\section{Premises and notation}

A planar amorphous--crystalline interface in germanium moves by bond rearrangement at interface defects. The crystal holds arsenic at uniform density $N=2 \times 10^{19}\,\mathrm{cm^{-3}}$, and the anneal lies between 300 and 380 $^\circ$C. Numbers without a stated temperature refer to 340 $^\circ$C. Write $\beta=1/k_BT$, where $T$ in kelvin is the Celsius temperature plus 273.15.

\begin{enumerate}
\item The defect is neutral or singly negative. Neutral defects have equilibrium density $c_0=C e^{-\beta E_f}$, with $E_f$ independent of the Fermi level $E_F$.
\item Defects exchange electrons with the crystal in equilibrium. The bands are flat up to the interface, and defect charge is left out of the neutrality condition.
\item Both charge states rearrange bonds over the same barrier $E_b$ with the same prefactor. The growth velocity is
\begin{equation}
v=K e^{-\beta E_b}(c_0+c_-).
\label{eq:v}
\end{equation}
\item All arsenic is ionised and holes are left out, so $n=N$.
\item The gap $E_g$, the level depth, the band density $N_c$ and the prefactors $K$, $C$ are constant over the anneal window.
\end{enumerate}

Let $E_i$ be the midgap energy and $E_m$ the level at which a neutral defect takes up an electron. Define
\begin{equation}
D=E_m-E_i,\qquad \Delta=E_c-E_m=\frac{E_g}{2}-D .
\label{eq:delta}
\end{equation}
The neutral path is the growth carried by $c_0$ alone:
\begin{equation}
v_0=KC e^{-\beta E_0},\qquad E_0=E_f+E_b .
\label{eq:v0}
\end{equation}
The apparent activation energy is the local Arrhenius slope at fixed $N$,
\begin{equation}
E_{\mathrm{app}}=-\frac{\partial\ln v}{\partial\beta}.
\label{eq:def}
\end{equation}

Inputs: $E_g=0.66$ eV (compiled value at 300 K, Wing 2021), held fixed by premise 5. Assumed model parameters are $D=0.2$ eV, $E_f=0.8$ eV, $E_b=1.3$ eV, $N_c=3 \times 10^{19}\,\mathrm{cm^{-3}}$ and a valence-band density $N_v=2 \times 10^{19}\,\mathrm{cm^{-3}}$. Hence $\Delta=0.130$ eV and $E_0=2.10$ eV. The rates and slopes below belong to this model.

Check of premise 4 at the hot end: $n_i=\sqrt{N_cN_v}\,e^{-\beta E_g/2}$ is $6.96 \times 10^{16}\,\mathrm{cm^{-3}}$, less than one hundredth of $N$.

\section{The question}

Charged defects carry a fraction $f=0.831$ of the growth at 340 $^\circ$C. The slope formula
\begin{equation}
E_{\mathrm{app}}=E_0+f\left(D-\frac{E_g}{2}\right)=E_0-f\Delta
\label{eq:result}
\end{equation}
gives 1.992 eV, which is 0.108 eV below $E_0$. Both $f$ and \eqref{eq:result} are correct and are derived in Section \ref{sec:mend}.

Find the bond-rearrangement barrier at the doped interface, and the factor $H=v/v_0$ by which doping speeds up growth over the neutral path.

\section{Wrong attempt}

\textbf{This section is wrong. It contains one faulty step, and its answer must not be used.}

The slope has dropped by $f\Delta$. Growth needs bonds to be rearranged, so the drop is assigned to the barrier:
\begin{equation}
E_b'=E_b-f\Delta=1.192\ \mathrm{eV}\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
The defect density and the prefactor are left at their neutral values. Then
\begin{equation}
H'=\frac{KC e^{-\beta(E_f+E_b')}}{KC e^{-\beta(E_f+E_b)}}=e^{\beta f\Delta}=7.73\qquad\text{(wrong)}.
\label{eq:wrongH}
\end{equation}

Wrong answer: the barrier falls to 1.192 eV and growth is 7.73 times faster than on the neutral path.

\section{The symptom}

\paragraph{The fraction contradicts itself.} The neutral path runs at $v_0$ with or without arsenic, by premise 1. Its share of the growth is $v_0/v=1/H$. The charged share is therefore
\begin{equation}
f=1-\frac1H .
\label{eq:share}
\end{equation}
Put $H'$ into \eqref{eq:share}: the charged share comes out as 0.871. The attempt started from $f=0.831$. One growth process cannot have both shares.

\paragraph{The slope contradicts itself.} Apply \eqref{eq:wrongH} across the window, with $f$ taken at each temperature. The attempted velocity is $v'=KC e^{-\beta(E_0-f\Delta)}$. Since $\partial f/\partial\beta=f(1-f)\Delta$, a result of the next section, its slope is
\begin{equation}
-\frac{\partial\ln v'}{\partial\beta}=E_0-f\Delta-\beta\Delta^2 f(1-f).
\label{eq:selfslope}
\end{equation}
The last term should be absent. Between 300 and 380 $^\circ$C the attempted velocities have a two-point slope of 1.947 eV. The barriers and formation energy that were fed in add up to 1.989 eV at the cold end and 1.995 eV at the hot end. The slope lies below both.

\section{The faulty line}

The faulty line is \eqref{eq:slip}. It breaks premise 3, which fixes $E_b$ for both charge states.

The slope \eqref{eq:def} collects every temperature dependence in $v$. By \eqref{eq:v} these are the barrier factor $e^{-\beta E_b}$ and the defect density $c_0+c_-$. Arsenic acts on the second factor. Line \eqref{eq:slip} moves that change into the first, and \eqref{eq:wrongH} then keeps the old prefactor. A slope fixes the tangent's direction in an Arrhenius plot, but not its height.

\section{Mended derivation}
\label{sec:mend}

\paragraph{Step 1: charge ratio.} Take the neutral defect as one orbital with one unpaired electron: two spin states. The negative defect has a filled orbital: one state. Taking an electron from the reservoir changes the grand-canonical energy by $E_m-E_F$. Thus
\begin{equation}
r=\frac{c_-}{c_0}=g\,e^{\beta(E_F-E_m)},\qquad g=\frac12 .
\label{eq:r}
\end{equation}

\paragraph{Step 2: Fermi level.} For a parabolic band,
\begin{equation}
\frac{N}{N_c}=F_{1/2}(\eta),\qquad \eta=\beta(E_F-E_c),
\label{eq:fermi}
\end{equation}
\begin{equation}
F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{x}\,dx}{1+e^{x-\eta}} .
\end{equation}
Let $z=e^\eta$. In the nondegenerate limit $z=N/N_c$. Here $N/N_c=0.667$, and the full integral gives $z=0.842$, which is used for the numbers. In either case $z$ is constant over the window, since $N$ and $N_c$ are. Equation \eqref{eq:r} becomes
\begin{equation}
r=g z\,e^{\beta\Delta}.
\label{eq:rz}
\end{equation}

\paragraph{Step 3: velocity.} Insert $c_-=rc_0$ in \eqref{eq:v}:
\begin{equation}
v=v_0(1+r),\qquad H=1+r,\qquad f=\frac{r}{1+r}.
\label{eq:H}
\end{equation}
The barrier factor cancels in $H$. The extra growth comes from extra defects.

\paragraph{Step 4: slope.} From \eqref{eq:v0}, \eqref{eq:rz} and \eqref{eq:H},
\begin{equation}
\ln v=\ln(KC)-\beta E_0+\ln\!\left(1+gz e^{\beta\Delta}\right).
\end{equation}
Differentiate at fixed $z$:
\begin{equation}
E_{\mathrm{app}}=E_0-\frac{r}{1+r}\Delta=E_0+f\left(D-\frac{E_g}{2}\right).
\label{eq:final}
\end{equation}
This is \eqref{eq:result}. Also $\partial r/\partial\beta=r\Delta$, so $\partial f/\partial\beta=f(1-f)\Delta$, as used in \eqref{eq:selfslope}.

\paragraph{Step 5: reading the slope.} Rewrite \eqref{eq:final} as
\begin{equation}
E_{\mathrm{app}}=E_b+(1-f)E_f+f(E_f-\Delta).
\label{eq:average}
\end{equation}
The barrier enters once, unchanged. The remaining terms average two formation energies. A negative defect made with an electron from the band edge costs $E_f-\Delta$, because that electron drops by $\Delta$ into the defect level.

\paragraph{Right answer.} The barrier stays at 1.3 eV. The charge ratio is $r=4.93$ and growth is $H=5.93$ times faster than on the neutral path. Equation \eqref{eq:share} returns $f=0.831$, the value put in. The two-point slope of the mended velocities across the window is 1.992 eV, against 1.992 eV from \eqref{eq:final} at 340 $^\circ$C.

\section{Size of the error}

\paragraph{Barrier.} The attempt lowers $E_b$ by 0.108 eV. The correct change is zero.

\paragraph{Velocity.} The table compares the two factors.

\begin{center}
\begin{tabular}{ccccc}
$T$ ($^\circ$C) & $f$ & $H$ & $H'$ (wrong) & $H'/H$\\
\hline
300 & 0.854 & 6.85 & 9.47 & 1.38\\
340 & 0.831 & 5.93 & 7.73 & 1.30\\
380 & 0.809 & 5.24 & 6.48 & 1.24
\end{tabular}
\end{center}

At 340 $^\circ$C the attempt overstates the velocity by 30.4 percent. Suppose an amorphous layer of 100 nm is given the anneal time computed from $H'$. At constant velocity the regrown part is $H/H'$ of the layer, and 23.3 nm stay amorphous.

\paragraph{Closed form.} The tangent to $\ln v$ has a prefactor $KC e^{S}$ with
\begin{equation}
S=\ln(1+r)-f\beta\Delta .
\label{eq:S}
\end{equation}
Use $1+r=1/(1-f)$ and $\beta\Delta=\ln(r/gz)$:
\begin{equation}
S=-f\ln f-(1-f)\ln(1-f)+f\ln(gz),
\end{equation}
\begin{equation}
\frac{H'}{H}=e^{-S}=\frac{f^f(1-f)^{1-f}}{(gz)^f}.
\label{eq:error}
\end{equation}
The attempt drops the factor $e^S$. Its first two terms count the mixing of two charge states. The third carries the spin weight and the electron density.

\paragraph{Sign.} Put $x=\beta\Delta$ and hold $gz$ fixed. Then
\begin{equation}
\frac{dS}{dx}=-x f(1-f),
\end{equation}
which is negative for $x>0$. At $x=0$, $S=\ln(1+gz)>0$. For large $x$, $S$ tends to $\ln(gz)$, which is negative here because $gz=0.421$. So $S$ has one zero for $x>0$, at $\Delta=0.0913$ eV. Shallower levels make the attempt too slow, deeper ones too fast. At the zero it gives the right velocity with the wrong barrier. The model's $\Delta$ lies on the deep side.

The sign change of $S$ appears as a crossing when $H$ and $H'$ are plotted against $\Delta$, here at 340 $^\circ$C with $gz=0.421$ held fixed. To the left of the crossing the wrong factor $H'$ lies below $H$; to the right it lies above, and at the model's $\Delta$ it is too large by a factor 1.30.

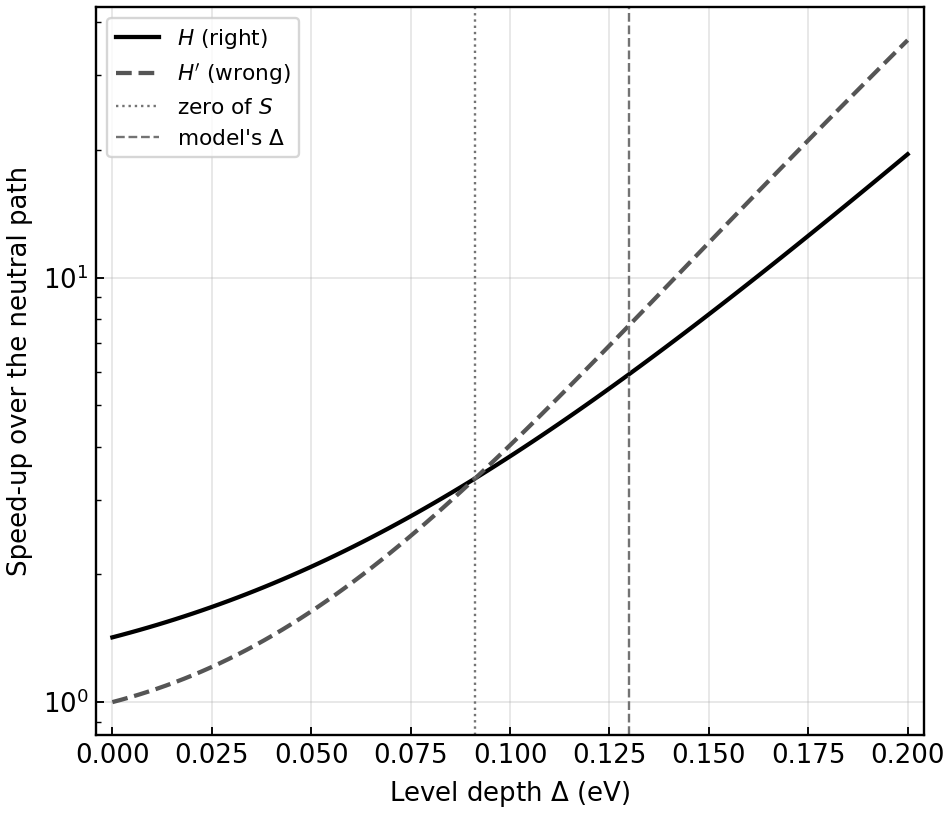

\section{Three points on reading slopes}

\paragraph{Undoped reference.} Without arsenic, neutrality of nondegenerate bands gives $E_F=E_i+\frac{1}{2\beta}\ln(N_v/N_c)$. The charge ratio is
\begin{equation}
r_i=g\sqrt{N_v/N_c}\;e^{-\beta D},
\end{equation}
and with $f_i=r_i/(1+r_i)$ the slope is
\begin{equation}
E_{\mathrm{app},i}=E_0+f_iD .
\end{equation}
In the model $f_iD$ is 1.84 meV. Compared with undoped growth, the doped layer is faster by $(1+r)/(1+r_i)=5.88$. The term $-E_g/2$ in \eqref{eq:final} is absent here: it enters when the electron density is set by donors instead of thermal excitation across the gap.

\paragraph{Temperature-dependent band density.} Replace the constant $N_c$ of premise 5 by $N_c\propto T^{3/2}$, with the same value at 340 $^\circ$C. Differentiating \eqref{eq:fermi} with $F_{1/2}'=F_{-1/2}$ gives
\begin{equation}
\frac{\partial\eta}{\partial\beta}=\frac{3}{2\beta}\,\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)},
\end{equation}
\begin{equation}
E_{\mathrm{app}}=E_0-f\left[\Delta+\frac{3k_BT}{2}\,\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)}\right].
\label{eq:power}
\end{equation}
In the nondegenerate limit the ratio of integrals is 1. Here the extra term lowers the slope by a further 0.0811 eV. The velocity at 340 $^\circ$C is unchanged, since $r$ is unchanged there. Reading the whole drop in \eqref{eq:power} as a barrier change would overstate the velocity by a factor 6.06.

\paragraph{A real barrier change.} Drop premise 3 and let charged defects have barrier $E_b+\delta$ with the same prefactor. The ratio of charged to neutral growth is then
\begin{equation}
\rho=gz\,e^{\beta(\Delta-\delta)} .
\end{equation}
With $f=\rho/(1+\rho)$,
\begin{equation}
H=1+\rho,\qquad E_{\mathrm{app}}=E_0-f(\Delta-\delta).
\end{equation}
Velocity and slope both depend on the difference $\Delta-\delta$. Growth data at known $gz$ therefore cannot separate level depth from barrier change.

\section{Exercise}

Lower the arsenic density to $2 \times 10^{18}\,\mathrm{cm^{-3}}$ at 340 $^\circ$C and use the nondegenerate form $z=N/N_c$. Find $f$, $E_{\mathrm{app}}$, $H$ and the factor by which the misreading errs.

\emph{Solution.} Equation \eqref{eq:rz} gives $r=0.390$, so $f=0.281$ and $H=1.39$. Equation \eqref{eq:final} gives $E_{\mathrm{app}}=2.064$ eV. The misreading gives $e^{\beta f\Delta}=2.00$, too large by a factor 1.44. The barrier is still 1.3 eV.